Start with the horizontal axis. It is a hypothesis about the films, not a control knob: $p$ is the probability that an electron leaves a surface by mirror reflection. At each assumed $p$, grain-boundary scattering is refitted to the same calculated resistivities of a model metal. Assuming smoother surfaces shifts more of the blame to the grains, so the orange curve rises as the blue one falls.

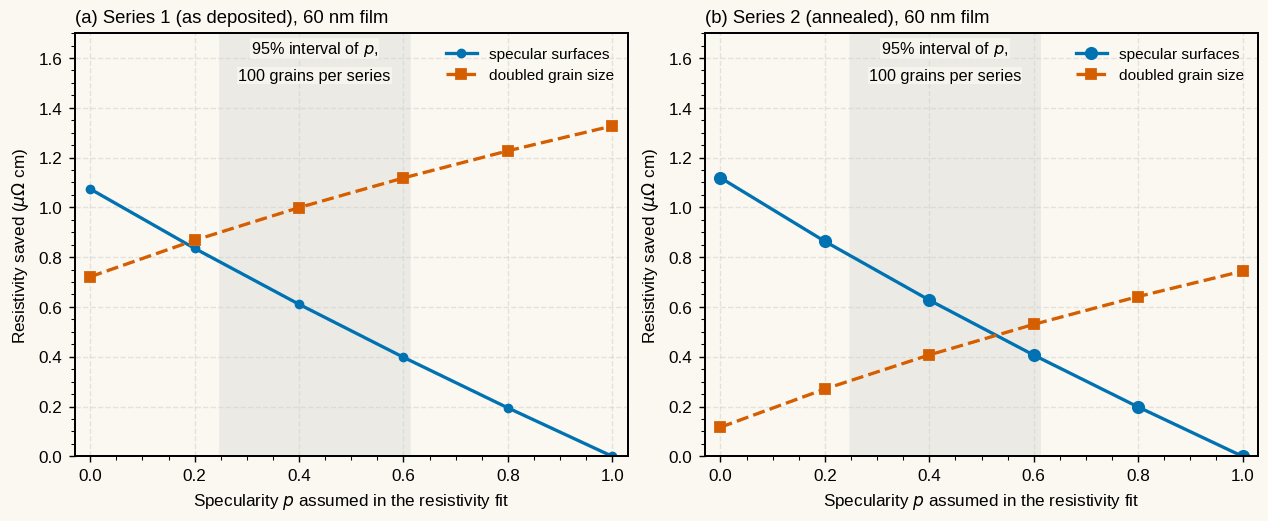

Next, find the crossing in each panel and compare it with the grey band, the range of $p$ that resistivity and grain counts together allow. In (a) the crossing lies outside the band, so the whole band gives one verdict: choose whichever curve is on top there.

In (b) the crossing lies inside, and either option could be best. Now read the vertical gaps at the band's edges, which show what a wrong choice costs:

- **Left edge:** choosing grains forfeits about $0.8-0.3=0.5\ \mu\Omega\,\mathrm{cm}$.
- **Right edge:** choosing surfaces forfeits only about 0.15.

If both treatments cost the same, making the surfaces specular is the safer choice for the annealed film. This holds if both series share the same $p$ and boundary reflectivity, as the fit assumes; annealing that alters either would shift the band.